Dear Clara,

Six resistivities of phosphorus-doped silicon are enough to infer the decay length of the donor state in a percolation model of nearest-neighbour hopping. The readings below are made for this exercise and rounded as data are. They belong to three samples with donor densities N around 10¹⁷ cm⁻³. L₁ and L₂ denote log₁₀[ρ/(Ω cm)] at T₁ = 5 K and T₂ = 10 K.

Sample A: N = 5 × 10¹⁶ cm⁻³, L₁ = 9.69, L₂ = 7.68
Sample B: N = 10¹⁷ cm⁻³, L₁ = 8.61, L₂ = 6.11
Sample C: N = 2 × 10¹⁷ cm⁻³, L₁ = 8.28, L₂ = 5.09

All errors are independent and quoted as one standard deviation. Each L has an error of 0.02. Each density has its own error of 2 %, and a calibration error of 5 % is common to all three. The temperatures are taken as free of error.

We want the decay length a, the resistivity scale ρ₀ and the activation energy ε₃ of each sample.

1. The model

The donors sit at independent random positions. Each carries an isotropic 1s state with amplitude proportional to exp(−r/a), where a is an averaged decay length. The hopping rate between two donors goes as the square of their coupling, so I give a link of length r the resistance

R(r) = R₀ exp(2r/a) exp(ε₃/kT).

R₀ is taken as independent of r, and the thermal factor as common to all links of a sample. The thermal factor therefore multiplies the whole resistivity:

ρ(T) = ρ₃ exp(ε₃/kT).

To find ρ₃, join all pairs of donors closer than r. A donor then has on average B = (4π/3) N r³ links. I take an infinite cluster to appear at the assumed threshold Bc = 2.7, with an assumed error of 0.1. The critical length is therefore

rc = g N^(−1/3), with g = (3Bc/4π)^(1/3) = 0.864.

Two bounds show that rc sets the exponent. Fix a small η > 0, and let a/rc tend to zero at fixed N.

Upper bound: keep the links shorter than (1+η)rc and cut the others. The remaining network percolates, and none of its links exceeds the resistance at (1+η)rc. By Rayleigh's monotonicity law, restoring the cut links cannot raise the resistivity. Hence ρ₃ ≤ C exp[2(1+η)rc/a].

Lower bound: short-circuit all links shorter than (1−η)rc, which cannot raise the resistivity either. They form finite clusters, so a current across the sample must use longer links. The conductances of those links fall exponentially with length, and their combined effect is bounded by a constant times exp[−2(1−η)rc/a]. Hence ρ₃ ≥ C′ exp[2(1−η)rc/a].

C and C′ depend on η but not on a. Since η can be chosen as small as we like, ln ρ₃ divided by 2rc/a tends to 1. The leading exponent is

2rc/a = 2g/(N^(1/3) a) = 1.73/(N^(1/3) a), for N^(1/3) a ≪ 1.

The bounds leave the factor in front of the exponential open. I close the model by giving all three samples the same ρ₀:

ρ₃ = ρ₀ exp[2g/(N^(1/3) a)].

2. Removing the temperature

For each sample, ln ρ is linear in 1/T. Two temperatures fix the intercept y = ln[ρ₃/(Ω cm)] and the slope:

y = ln 10 · (T₂L₂ − T₁L₁)/(T₂ − T₁)
ε₃ = k ln 10 · (L₁ − L₂) T₁T₂/(T₂ − T₁)

The readings give

Sample A: y = 13.1, ε₃ = 3.99 meV
Sample B: y = 8.31, ε₃ = 4.96 meV
Sample C: y = 4.37, ε₃ = 6.33 meV

With an error σ_L on each L, the errors of y and ε₃ are

σ_y = ln 10 · σ_L √(T₁² + T₂²)/(T₂ − T₁) = 0.10
σ_ε = k ln 10 · σ_L √2 T₁T₂/(T₂ − T₁) = 0.056 meV.

3. Decay length and resistivity scale

Put x = N^(−1/3). The model becomes a straight line,

y = α + βx, with α = ln[ρ₀/(Ω cm)] and β = 2g/a.

Let x̄ and ȳ be the means over the three samples, and S = Σ(xᵢ − x̄)². A least-squares fit with equal weights gives

β = Σ(xᵢ − x̄)(yᵢ − ȳ)/S = 0.864 nm⁻¹
α = ȳ − βx̄ = −10.4

and therefore

a = 2g/β = 2.00 nm
ρ₀ = exp(α) Ω cm = 3.18 × 10⁻⁵ Ω cm.

The residuals eᵢ = yᵢ − α − βxᵢ are −0.028, 0.064 and −0.036. Each is smaller in magnitude than σ_y, so the three samples are consistent with one line. The product N^(1/3) a is below 1/8 in all three.

The three samples lie close to the fitted line, which must be extended well beyond them to reach α at x = 0. Plotted are the values of y obtained from the readings at 5 K and 10 K against x = N^(−1/3), together with the line y = α + βx for the fitted α and β.

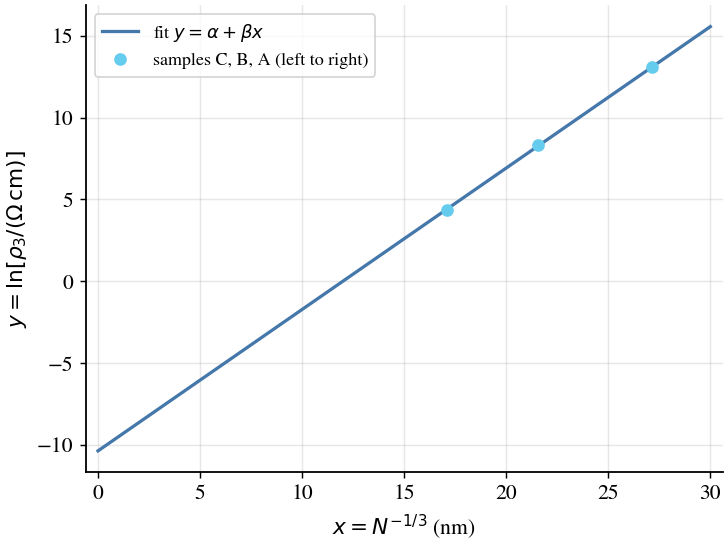

4. How the errors carry through

I propagate the errors to first order.

Readings. The errors of the yᵢ are independent, and ∂β/∂yᵢ = (xᵢ − x̄)/S. Summing the squares gives

σ_β(readings) = σ_y/√S, or 1.7 % of β.

Separate density errors. A relative error δᵢ in Nᵢ shifts xᵢ by −xᵢδᵢ/3. Differentiating the fit formula, with S and x̄ also changing, gives

Dᵢ = ∂β/∂xᵢ = [eᵢ − β(xᵢ − x̄)]/S.

With σ_N the relative error of each density,

σ_β(densities) = (σ_N/3) √Σ(Dᵢxᵢ)², or 2.2 % of β.

This exceeds the contribution of the readings. Together they give σ_β/β = 2.7 %.

Common density calibration. If all densities are multiplied by 1 + δ, all xᵢ are multiplied by (1 + δ)^(−1/3). The slope β grows by the inverse factor, and α stays fixed. Thus a changes by the relative amount −δ/3, while ρ₀ does not change.

Threshold. The fit for β and α does not contain Bc. Since g varies as Bc^(1/3), a relative error in Bc enters a with the factor 1/3.

With σ_S the relative calibration error and σ_B the error of Bc, the sum is

(σ_a/a)² = (σ_β/β)² + (σ_S/3)² + (σ_B/3Bc)²,

so that a = 2.00 ± 0.069 nm.

For the intercept, the readings contribute σ_y √(1/3 + x̄²/S). The separate density errors enter through ∂α/∂xᵢ = −β/3 − x̄Dᵢ, and contribute (σ_N/3) √Σ(xᵢ ∂α/∂xᵢ)². Added in quadrature, these give σ_α = 0.51. One standard deviation therefore multiplies or divides ρ₀ by 1.66. The extrapolation from the data to x = 0 makes ρ₀ relatively less certain than a.

5. The exponent at the central density

For a nominal density of 10¹⁷ cm⁻³ on the samples' common scale, the critical length is rc = 18.6 nm, and the exponent is

2rc/a = βN^(−1/3) = 18.6 ± 0.51.

The calibration error cancels in this product, and Bc does not enter it. The exponent thus has a smaller relative error than a itself. Differentiating the model gives

d ln ρ₃/d ln N = −(1/3)(2rc/a) = −6.20

at this density. A density error of one per cent therefore moves ρ₃ by about 6.2 %. To sharpen a with these samples, reduce the separate density errors first: they are the largest of the four contributions to σ_a.

Yours,
Martin